# Appendix: Site preference of carbon across the GaN growth window

Carbon can replace gallium, giving C$_\mathrm{Ga}$, or nitrogen, giving C$_\mathrm{N}$. The quantity followed here is

$$D = E_f(\mathrm{C_{Ga}}) - E_f(\mathrm{C_N}),$$

where $E_f$ is the formation energy of one isolated defect. A positive $D$ favours the nitrogen site.

**Conventions.** The chemical potentials $\mu_\mathrm{Ga}$, $\mu_\mathrm{N}$ and $\mu_\mathrm{C}$ are measured from the energies per atom of gallium metal, the N$_2$ molecule and graphite, written $E_\mathrm{Ga}$, $E_\mathrm{N}$ and $E_\mathrm{C}$. The phases enter through their energies; thermal and pressure–volume terms are left out of the model. The formation enthalpy $\Delta H_f$ of GaN is counted per formula unit and is negative, with $H = |\Delta H_f|$. The Fermi level $E_F$ is measured from the valence band edge $E_v$, and $q$ is the charge of a defect in units of the elementary charge.

## Problem 1. The growth window

GaN is in equilibrium with its reservoirs, and neither gallium metal nor N$_2$ at its reference energy may form. Find the allowed chemical potentials and describe them by one parameter.

**Solution.** Taking one formula unit from the reservoirs and adding it to the crystal costs no energy in equilibrium. Hence

$$E_\mathrm{GaN} = (E_\mathrm{Ga}+\mu_\mathrm{Ga}) + (E_\mathrm{N}+\mu_\mathrm{N}).$$

With $\Delta H_f = E_\mathrm{GaN}-E_\mathrm{Ga}-E_\mathrm{N}$ this becomes

$$\mu_\mathrm{Ga}+\mu_\mathrm{N} = \Delta H_f = -H.$$

If $\mu_\mathrm{Ga}$ were positive, moving gallium from the reservoir into the metal would release energy, and the metal would form. The same argument applies to nitrogen and N$_2$. The two exclusions therefore read $\mu_\mathrm{Ga}\le 0$ and $\mu_\mathrm{N}\le 0$.

Inserting $\mu_\mathrm{N} = -H-\mu_\mathrm{Ga}$ into the second condition gives $\mu_\mathrm{Ga}\ge -H$. The window is thus $-H\le\mu_\mathrm{Ga}\le 0$. A parameter $\lambda$ between 0 and 1 covers it:

$$\mu_\mathrm{Ga} = -(1-\lambda)H,\qquad \mu_\mathrm{N} = -\lambda H.$$

The N-rich limit is $\lambda=0$ and the Ga-rich limit is $\lambda=1$. The difference needed below is

$$\mu_\mathrm{Ga}-\mu_\mathrm{N} = (2\lambda-1)H.$$

## Problem 2. Two formation energies

Write the formation energies of carbon on the two sites and show what becomes of $\mu_\mathrm{C}$ in $D$.

**Solution.** To make C$_\mathrm{Ga}$, one carbon atom leaves its reservoir and one gallium atom enters the gallium reservoir. A defect of charge $q$ also gives $q$ electrons to the electron reservoir at energy $E_v+E_F$. The energy balance is

$$E_f(\mathrm{C}_\mathrm{Ga}^{q}) = A_\mathrm{Ga}^{q} - \mu_\mathrm{C} + \mu_\mathrm{Ga} + qE_F.$$

Here $A_\mathrm{Ga}^{q}$ collects the terms that depend on neither the chemical potentials nor $E_F$:

$$A_\mathrm{Ga}^{q} = E_\mathrm{tot}(\mathrm{C}_\mathrm{Ga}^{q}) - E_\mathrm{tot}(\mathrm{host}) - E_\mathrm{C} + E_\mathrm{Ga} + qE_v.$$

For C$_\mathrm{N}$ of charge $q'$, nitrogen takes the place of gallium:

$$E_f(\mathrm{C}_\mathrm{N}^{q'}) = A_\mathrm{N}^{q'} - \mu_\mathrm{C} + \mu_\mathrm{N} + q'E_F.$$

Each defect contains one carbon atom, so $\mu_\mathrm{C}$ cancels in the difference:

$$D = A_\mathrm{Ga}^{q}-A_\mathrm{N}^{q'} + \mu_\mathrm{Ga}-\mu_\mathrm{N} + (q-q')E_F.$$

The potentials that remain belong to a site exchange. Turning C$_\mathrm{N}$ into C$_\mathrm{Ga}$ takes one nitrogen atom from its reservoir and returns one gallium atom, at a cost of $\mu_\mathrm{Ga}-\mu_\mathrm{N}$.

## Problem 3. From the N-rich to the Ga-rich limit

Keep $q$, $q'$ and $E_F$ fixed. Find the change of $D$ across the window, and the change of each formation energy when $\mu_\mathrm{C}$ changes by $\delta\mu_\mathrm{C}$ on the way.

**Solution.** With the parameter of Problem 1,

$$D(\lambda) = A_\mathrm{Ga}^{q}-A_\mathrm{N}^{q'} + (2\lambda-1)H + (q-q')E_F.$$

The first and last terms are constant, so

$$D(1)-D(0) = 2H = 2|\Delta H_f|.$$

The separate changes are

$$\delta E_f(\mathrm{C_{Ga}}) = +H-\delta\mu_\mathrm{C},\qquad \delta E_f(\mathrm{C_N}) = -H-\delta\mu_\mathrm{C}.$$

Both depend on how the carbon supply is controlled, while their difference does not. Ga-rich conditions shift the balance towards the nitrogen site, because gallium is then costly to displace into its reservoir and nitrogen is cheap to displace.

## Problem 4. Charge states and a moving Fermi level

(a) Each defect now takes its charge state of lowest energy at the given $E_F$. Does the change $2H$ survive? (b) What replaces it if the charge states stay fixed but the Fermi level is $E_F^{(0)}$ in the N-rich limit and $E_F^{(1)}$ in the Ga-rich limit?

**Solution.** (a) For a given site the chemical potentials add the same amount to all charge states. For C$_\mathrm{Ga}$,

$$\min_q E_f(\mathrm{C}_\mathrm{Ga}^{q}) = -\mu_\mathrm{C}+\mu_\mathrm{Ga} + \min_q\left(A_\mathrm{Ga}^{q}+qE_F\right).$$

The last term does not contain $\lambda$, and the nitrogen site has the same structure. At fixed $E_F$ the stable charge states are therefore the same throughout the window, and the change of $D$ remains $2H$.

(b) The electron term now contributes its own difference:

$$D(1)-D(0) = 2H + (q-q')\left(E_F^{(1)}-E_F^{(0)}\right).$$

For C$_\mathrm{Ga}^{+}$ and C$_\mathrm{N}^{-}$ one has $q-q'=2$. A Fermi level that is lower by $H$ in the Ga-rich limit than in the N-rich limit then cancels the whole effect of the chemical potentials.

## Problem 5. The Fermi level of equal preference

Let C$_\mathrm{Ga}$ have the charge states $+$ and $0$, with equal energies at $E_F=\varepsilon_D$. Let C$_\mathrm{N}$ have the charge states $0$ and $-$, with equal energies at $E_F=\varepsilon_A<\varepsilon_D$. Find the Fermi level $E_F^*$ at which C$_\mathrm{Ga}^{+}$ and C$_\mathrm{N}^{-}$ cost the same.

**Solution.** The two level conditions give

$$A_\mathrm{Ga}^{+} = A_\mathrm{Ga}^{0}-\varepsilon_D,\qquad A_\mathrm{N}^{-} = A_\mathrm{N}^{0}+\varepsilon_A.$$

Let $\Delta_0 = A_\mathrm{Ga}^{0}-A_\mathrm{N}^{0}$. This is the difference between the neutral formation energies at $\lambda=1/2$, where $\mu_\mathrm{Ga}=\mu_\mathrm{N}$. For the charged pair,

$$D(\lambda) = \Delta_0 + (2\lambda-1)H + 2E_F-\varepsilon_D-\varepsilon_A.$$

Setting $D=0$ yields

$$E_F^*(\lambda) = \tfrac12\left[\varepsilon_D+\varepsilon_A-\Delta_0-(2\lambda-1)H\right].$$

Both charge states are the stable ones if $\varepsilon_A<E_F^*<\varepsilon_D$. Above $E_F^*$ the nitrogen site is preferred, since $D$ rises with $E_F$. From the N-rich to the Ga-rich limit $E_F^*$ falls by $H$: the change $2H$ in energy is divided by the charge difference 2.

## Problem 6. From energies to populations

At temperature $T$ the sites are independent, and each holds either its host atom or carbon in one of its charge states. Carbon is dilute on both sublattices. Find the ratio $R=[\mathrm{C_{Ga}}]/[\mathrm{C_N}]$, summed over charge states, and its change across the window at fixed $T$ and $E_F$.

**Solution.** Give the host atom the weight 1 and a charge state of degeneracy $g_q$ the weight $g_q e^{-E_f/k_BT}$. For site X, which is Ga or N, the carbon weights add up to

$$w_\mathrm{X} = e^{(\mu_\mathrm{C}-\mu_\mathrm{X})/k_BT}\,W_\mathrm{X},\qquad W_\mathrm{X} = \sum_q g_q\,e^{-(A_\mathrm{X}^{q}+qE_F)/k_BT}.$$

The probability of finding carbon on the site is $w_\mathrm{X}/(1+w_\mathrm{X})$, which tends to $w_\mathrm{X}$ in the dilute limit. GaN has equally many gallium and nitrogen sites, so

$$R = \frac{W_\mathrm{Ga}}{W_\mathrm{N}}\,e^{-(\mu_\mathrm{Ga}-\mu_\mathrm{N})/k_BT}.$$

The carbon potential has cancelled again: in the dilute limit $R$ does not depend on the amount of carbon supplied. The factor $W_\mathrm{Ga}/W_\mathrm{N}$ is free of $\lambda$, which leaves

$$\frac{R(1)}{R(0)} = e^{-2H/k_BT}.$$

For the levels of Problem 5, let the charged states have degeneracy 1 and the neutral states degeneracy 2. Taking the charged terms out of both sums gives

$$R = e^{-D/k_BT}\;\frac{1+2e^{-(\varepsilon_D-E_F)/k_BT}}{1+2e^{-(E_F-\varepsilon_A)/k_BT}},$$

with $D$ the difference for the charged pair.

## Problem 7. Ga-rich GaN with the Fermi level near the conduction band

The Fermi level lies 0.1 eV below the conduction band edge at a growth temperature of 1300 K. Which site does carbon take in the Ga-rich limit, and would N-rich growth at the same Fermi level reverse the choice?

**Data.** The band gap is 3.44 eV at 300 K (compiled value, Wing 2021), and the model keeps this gap at the growth temperature. The other parameters are assumed: $H=$ 1.2 eV, $\Delta_0=$ 0.3 eV, $\varepsilon_D=$ 3.4 eV and $\varepsilon_A=$ 0.9 eV, with the degeneracies of Problem 6. The energies and populations below are therefore results of the model.

**Solution.** The Fermi level is $E_F=$ 3.34 eV. It lies between $\varepsilon_A$ and $\varepsilon_D$, so C$_\mathrm{Ga}^{+}$ and C$_\mathrm{N}^{-}$ are the states of lowest energy on their sites. The formulas of Problems 1, 5 and 6 give the following values.

| Condition | $\mu_\mathrm{Ga}$ (eV) | $\mu_\mathrm{N}$ (eV) | $D$ (eV) | $R$ |
|---|---|---|---|---|
| N-rich, $\lambda=0$ | −1.20 | 0 | 1.48 | 3.97 × 10⁻⁶ |
| Middle, $\lambda=1/2$ | −0.600 | −0.600 | 2.68 | 8.85 × 10⁻¹¹ |
| Ga-rich, $\lambda=1$ | 0 | −1.20 | 3.88 | 1.97 × 10⁻¹⁵ |

In the Ga-rich limit $D$ is positive, and carbon takes the nitrogen site. For each C$_\mathrm{N}^{-}$ there are 6.9 × 10⁻¹⁰ neutral C$_\mathrm{N}$, so more than 99 percent of the substitutional carbon in this model is C$_\mathrm{N}^{-}$. Each such defect holds one electron and compensates one donor.

N-rich growth lowers $D$ by $2H=$ 2.40 eV and raises $R$ by the factor $e^{2H/k_BT}=$ 2.01 × 10⁹. The sign of $D$ does not change. Solving $D(\lambda)=0$ at this Fermi level gives

$$\lambda^* = \frac12\left[1-\frac{\Delta_0+2E_F-\varepsilon_D-\varepsilon_A}{H}\right],$$

which equals −0.617. This lies below 0 and hence outside the window, so the nitrogen site is preferred under all growth conditions at this Fermi level.

A reversal requires a lower Fermi level. The level of equal preference is $E_F^*=$ 2.60 eV in the N-rich limit and 1.40 eV in the Ga-rich limit. Between these two values the growth conditions decide the site: carbon prefers the gallium site in the N-rich limit and the nitrogen site in the Ga-rich limit. With the Fermi level near the conduction band, the change of $2|\Delta H_f|$ instead strengthens a preference for C$_\mathrm{N}$ that is already present in the N-rich limit.

At which Fermi levels can the growth conditions change the preferred site? The plot shows $D$ against $E_F$ in the two limits, with each defect in its charge state of lowest energy and with $H=$ 1.2 eV, $\Delta_0=$ 0.3 eV, $\varepsilon_D=$ 3.4 eV and $\varepsilon_A=$ 0.9 eV held fixed. The Ga-rich curve lies $2H$ above the N-rich one throughout, and the two differ in sign only between their zeros at 1.40 eV and 2.60 eV; at the marked Fermi level both are positive.

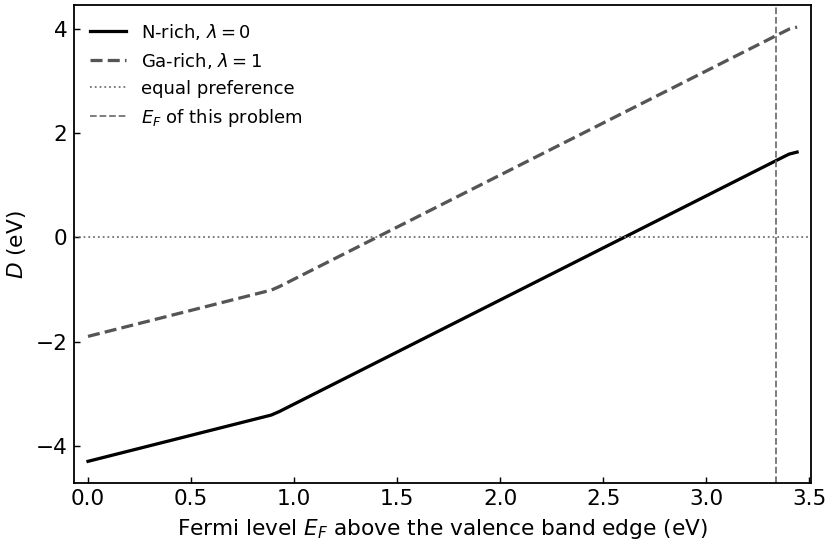

